\section*{Self-levelling of initial oxide thickness differences}

Two regions of a silicon wafer carry oxides of slightly different thickness and are oxidised together at one temperature. Let $x(t)$ be the oxide thickness at time $t$, with $x_0=x(0)$, and let $\mathrm{d}x(t)$ be the small difference between the regions at that time. Under linear-parabolic growth
\begin{equation}
\frac{\mathrm{d}x(t)}{\mathrm{d}x(0)}=\frac{2x_0+A}{2x(t)+A}.
\label{claim}
\end{equation}
The difference persists in the linear regime and decays as $1/x$ in the parabolic regime. The comments below take this statement phrase by phrase.

\paragraph{1. ``Oxidised together'': the premises.}
The following is assumed of both regions.
\begin{itemize}
\item Each region is laterally uniform, and the oxidant moves along the surface normal. No oxidant passes from one region to the other.
\item At each instant the oxidant flux is the same at every depth of the oxide. Storage of oxidant in the growing film is neglected.
\item The transfer coefficient $h$ at the gas side, the diffusivity $D$ in the oxide and the first-order reaction coefficient $k$ at the silicon interface are positive constants, equal in both regions.
\item Both regions see the same gas, so they share the concentration $C^*$ that the oxide would hold in equilibrium with it.
\item These rules apply from the initial thicknesses onward.
\end{itemize}
The two regions then differ in their initial thickness and in nothing else that enters the rate.

\paragraph{2. ``Linear-parabolic growth'': where $2x+A$ comes from.}
Let $C_s$ be the oxidant concentration in the oxide at its outer surface and $C_i$ that at the silicon interface. With constant $D$ and a flux independent of depth, Fick's law gives a straight concentration profile. The same flux $J$ therefore has three expressions:
\begin{equation}
J=h(C^*-C_s),\qquad J=\frac{D}{x}(C_s-C_i),\qquad J=kC_i .
\label{fluxes}
\end{equation}
Solve each for its concentration drop and add the three drops. The intermediate concentrations cancel:
\begin{equation}
C^*=(C^*-C_s)+(C_s-C_i)+C_i
=J\left(\frac1h+\frac{x}{D}+\frac1k\right).
\end{equation}
Let $N$ be the number of oxidant molecules built into unit volume of oxide. A thickness increment $\mathrm{d}x$ takes up $N\,\mathrm{d}x$ molecules per unit area, so $\mathrm{d}x/\mathrm{d}t=J/N$. Insert $J$ and multiply numerator and denominator by $2D$:
\begin{equation}
\frac{\mathrm{d}x}{\mathrm{d}t}=\frac{B}{2x+A},\qquad
A=2D\left(\frac1k+\frac1h\right),\qquad
B=\frac{2DC^*}{N}.
\label{rate}
\end{equation}
This fixes the convention for $A$ and $B$. The factor 2 in front of $x$ belongs to it: the integrated law then reads $x^2+Ax$ on its left side, without further factors. The length $A$ measures the resistance of the two interfaces, and $2x$ measures the resistance of the film on the same scale.

\paragraph{3. ``At time $t$'': integrating one region.}
Separate the variables in \eqref{rate} and integrate from $x_0$ at time zero to $x$ at time $t$:
\begin{equation}
\int_{x_0}^{x}(2x'+A)\,\mathrm{d}x'=\int_0^t B\,\mathrm{d}t'
\quad\Longrightarrow\quad
x^2+Ax=x_0^2+Ax_0+Bt .
\label{law}
\end{equation}
Multiply by 4 and add $A^2$ to both sides. Both thickness terms become complete squares. With $u=2x+A$ and $u_0=2x_0+A$,
\begin{equation}
u^2=u_0^2+4Bt .
\label{square}
\end{equation}
Since $x\ge0$ and $A>0$, $u$ is positive and the positive root applies:
\begin{equation}
x(t)=\tfrac12\left(\sqrt{(2x_0+A)^2+4Bt}-A\right).
\label{solution}
\end{equation}

\paragraph{4. ``Small difference'': what is differentiated, and what is held fixed.}
The symbol $\mathrm{d}x(t)$ in \eqref{claim} is not the growth during a time $\mathrm{d}t$. It compares two regions at the same time. The thickness is therefore regarded as a function of $t$ and of the initial value $x_0$, and \eqref{law} is differentiated with respect to $x_0$ at fixed $t$, $A$ and $B$. The term $Bt$ drops out because both regions have been in the furnace equally long:
\begin{equation}
(2x+A)\frac{\partial x}{\partial x_0}=2x_0+A
\quad\Longrightarrow\quad
\frac{\partial x}{\partial x_0}=\frac{2x_0+A}{2x+A}.
\label{sensitivity}
\end{equation}
To first order in the initial difference, $\mathrm{d}x(t)=(\partial x/\partial x_0)\,\mathrm{d}x(0)$, which is \eqref{claim}.

\paragraph{5. ``Small'' can be dropped if $x$ is read as the mean.}
Let $x_1<x_2$ be the two thicknesses, and define
\begin{equation}
\delta=x_2-x_1,\qquad m=\tfrac12(x_1+x_2),
\end{equation}
with $\delta_0$ and $m_0$ for the values at time zero. Write \eqref{square} for each region and subtract. The terms $4Bt$ cancel, so $u_2^2-u_1^2$ does not change with time. Its factors are
\begin{equation}
u_2-u_1=2\delta,\qquad u_2+u_1=2(2m+A).
\end{equation}
Their product is $4\delta(2m+A)$, hence
\begin{equation}
\delta(t)\,[2m(t)+A]=\delta_0\,[2m_0+A],
\qquad
\frac{\delta(t)}{\delta_0}=\frac{2m_0+A}{2m(t)+A}.
\label{finite}
\end{equation}
No expansion in $\delta$ was made. The result holds for any finite difference under the premises of comment 1. It also shows that the order of the regions is preserved: the right side is positive at every finite time, so the thinner oxide approaches the thicker one without overtaking it.

\paragraph{6. If $x$ is read as the thickness of the thinner region.}
Let $u=2x_1+A$, with initial value $u_0$. Since $2m=2x_1+\delta$, the first part of \eqref{finite} becomes
\begin{equation}
\delta(u+\delta)=\delta_0(u_0+\delta_0).
\label{quadratic}
\end{equation}
This is a quadratic equation for $\delta$. Its positive root, written without a difference of nearly equal terms, is
\begin{equation}
\delta=\frac{2\delta_0(u_0+\delta_0)}
{u+\sqrt{u^2+4\delta_0(u_0+\delta_0)}} .
\label{root}
\end{equation}
Dividing \eqref{quadratic} by $u+\delta$ and taking out the small-difference value gives
\begin{equation}
\delta=\delta_0\frac{u_0}{u}\,
\frac{1+\delta_0/u_0}{1+\delta/u}.
\label{correction}
\end{equation}
For $t>0$ one has $\delta<\delta_0$ and $u>u_0$, so $\delta/u<\delta_0/u_0$. The last fraction lies between $1$ and $1+\delta_0/u_0$. Formula \eqref{claim}, evaluated with the thinner region, thus gives too small a difference, by a factor that this interval bounds.

\paragraph{7. The mechanism of levelling: a constant delay.}
Let $\Delta$ be the time that the thinner region needs to grow from $x_1(0)$ to $x_2(0)$. From \eqref{law},
\begin{equation}
\Delta=\frac{x_2(0)^2-x_1(0)^2+A[x_2(0)-x_1(0)]}{B}
=\frac{\delta_0(2m_0+A)}{B}.
\label{lag}
\end{equation}
The rate \eqref{rate} depends on the present thickness and not on how it was reached. After the time $\Delta$ the thinner region therefore starts to repeat the history of the thicker one:
\begin{equation}
x_2(t)=x_1(t+\Delta).
\end{equation}
The delay $\Delta$ stays the same throughout the run. The thickness gained during this delay falls, because the growth rate falls as the oxide thickens. Combining \eqref{finite} and \eqref{lag} gives
\begin{equation}
\delta(t)=\Delta\,\frac{B}{2m(t)+A}.
\label{lagrate}
\end{equation}
The thickness difference is the constant delay times the growth rate at the mean thickness.

\paragraph{8. ``Persists in the linear regime''.}
The linear regime means $2m\ll A$ up to the end of the run. Subtract \eqref{finite} from 1:
\begin{equation}
1-\frac{\delta}{\delta_0}=\frac{2(m-m_0)}{2m+A}<\frac{2m}{A}.
\end{equation}
The inequality uses $m_0\ge0$ in the numerator and $2m+A>A$ in the denominator. The fractional loss of the difference vanishes with $2m/A$. In the same limit \eqref{rate} tends to $B/A$, which is independent of thickness: both regions gain equal increments, and equal increments leave a difference unchanged.

\paragraph{9. ``Decays as $1/x$ in the parabolic regime'': the prefactor.}
Multiply \eqref{finite} by $m$:
\begin{equation}
\frac{m\,\delta}{\delta_0}=\frac{m_0+A/2}{1+A/(2m)} .
\end{equation}
For $2m\gg A$ the denominator tends to 1, and
\begin{equation}
\delta\to\delta_0\,\frac{m_0+A/2}{m}.
\label{parabolic}
\end{equation}
The prefactor is $m_0+A/2$. It reduces to $m_0$ if the run also starts in the parabolic regime, $2m_0\gg A$. For a thin initial oxide the term $A/2$ must be kept, since it carries the memory of the linear stage in which little levelling took place. The simple ratio $m_0/m$ underestimates the remaining difference, because for $m>m_0$
\begin{equation}
\frac{2m_0+A}{2m+A}-\frac{m_0}{m}
=\frac{A(m-m_0)}{m(2m+A)}>0 .
\label{lower}
\end{equation}
As a function of time, \eqref{square} gives $u_1$ and $u_2$ the common leading term $2\sqrt{Bt}$ at long times. Their mean is $2m+A$, so
\begin{equation}
\delta\to\frac{\delta_0(2m_0+A)}{2\sqrt{Bt}} .
\end{equation}
The decay as $1/x$ is a decay as $t^{-1/2}$.

\paragraph{10. Absolute and relative difference.}
Levelling can also be judged by the ratio $\delta/m$. From \eqref{finite},
\begin{equation}
\frac{\delta/m}{\delta_0/m_0}=\frac{m_0}{m}\,\frac{2m_0+A}{2m+A}.
\label{relative}
\end{equation}
In the linear regime the second factor tends to 1, and the relative difference falls as $1/m$ although the absolute difference persists. In the parabolic regime the relative difference falls as $1/m^2$. One power of $m$ comes from the thicker film to which the difference is compared, the other from true levelling.

\paragraph{11. ``At one temperature'': what the condition protects.}
Suppose first that the oxidant pressure changes during the run, so that $C^*$ and hence $B$ depend on time, while $D$, $h$ and $k$ stay constant. Then \eqref{rate} gives $\mathrm{d}(u^2)/\mathrm{d}t=4B(t)$ for both regions. The difference $u_2^2-u_1^2$ is still constant, and \eqref{finite} remains valid. Levelling depends on the thickness reached and not on the pressure history that led there.

A change of temperature can alter $A$ as well. Subtracting \eqref{rate} for the two regions gives at each instant
\begin{equation}
\frac{\mathrm{d}\delta}{\mathrm{d}t}
=\frac{B}{u_2}-\frac{B}{u_1}
=-\frac{2B\,\delta}{u_1u_2},
\label{decay}
\end{equation}
so the difference still shrinks. Its final value, however, acquires a dependence on the path. Take two isothermal steps with constants $A_a$ and $A_b$, and let the mean thickness be $m_a$ at the change and $m_b$ at the end. Applying \eqref{finite} to each step gives
\begin{equation}
\frac{\delta_b}{\delta_0}
=\frac{2m_0+A_a}{2m_a+A_a}\;\frac{2m_a+A_b}{2m_b+A_b}.
\end{equation}
For $A_a=A_b$ the inner factors cancel. For $A_a\ne A_b$ they do not, and the thickness $m_a$ at which the temperature was changed enters the result.

\paragraph{12. Numerical illustration.}
A region with 20 nm of oxide lies beside one that is 2 nm thicker. Both are oxidised in dry O$_2$ at 1000\,$^\circ$C until the thinner region reaches 100 nm. The model constants are assumed to be $A=$ 160 nm and $B=$ 3 nm$^2$/s, so the results below are those of the model.

For the thinner region, $u_0=2x_1(0)+A=$ 200 nm initially and $u=$ 360 nm at the end. The small-difference formula \eqref{claim} gives
\begin{equation}
\delta\approx\delta_0\,\frac{u_0}{u}=1.111\ \mathrm{nm},
\end{equation}
and the finite-difference result \eqref{root} gives
\begin{equation}
\delta=1.119\ \mathrm{nm}.
\end{equation}
The second value is the larger one, as \eqref{correction} requires, and the ratio of the two is 1.0069, below the bound $1+\delta_0/u_0=$ 1.0100.

From \eqref{law} the run takes 124 minutes. The delay \eqref{lag} is 2.24 minutes, and the growth rate at the final mean thickness is 0.498 nm per minute. By \eqref{lagrate} their product is again the final difference.

The ratio $A/(2m)$ falls from 3.81 to 0.796. The run thus passes from the side where the interfaces dominate the resistance to the side where the film dominates. Accordingly the final difference lies between the unchanged 2 nm of the linear limit and the 0.418 nm that the ratio $m_0/m$ alone would give.

By \eqref{finite} the difference is halved when $2m+A=2(2m_0+A)$, that is, at $m=2m_0+A/2=$ 122 nm. The run stops before this point, and a fraction 0.559 of the initial difference remains. The relative difference $\delta/m$ falls further, from 9.52 to 1.11 per cent, because the mean thickness has grown at the same time.

The plot below shows the remaining fraction $\delta/\delta_0$ from \eqref{finite} against the mean thickness $m$, continued beyond the end of the run, with $m_0=$ 21 nm and $A=$ 160 nm held fixed. The full result leaves the linear limit gradually and approaches the parabolic limit \eqref{parabolic} at large $m$, while the simple ratio $m_0/m$ lies below it for all $m>m_0$. The run ends close to the thickness at which the two limits cross, where neither is yet a good approximation.

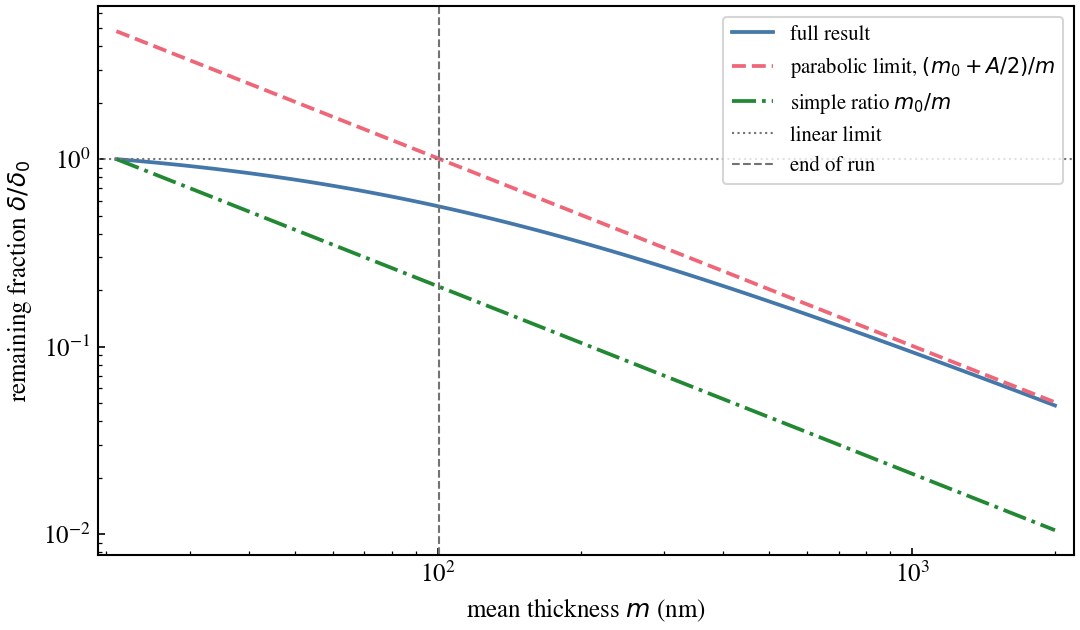

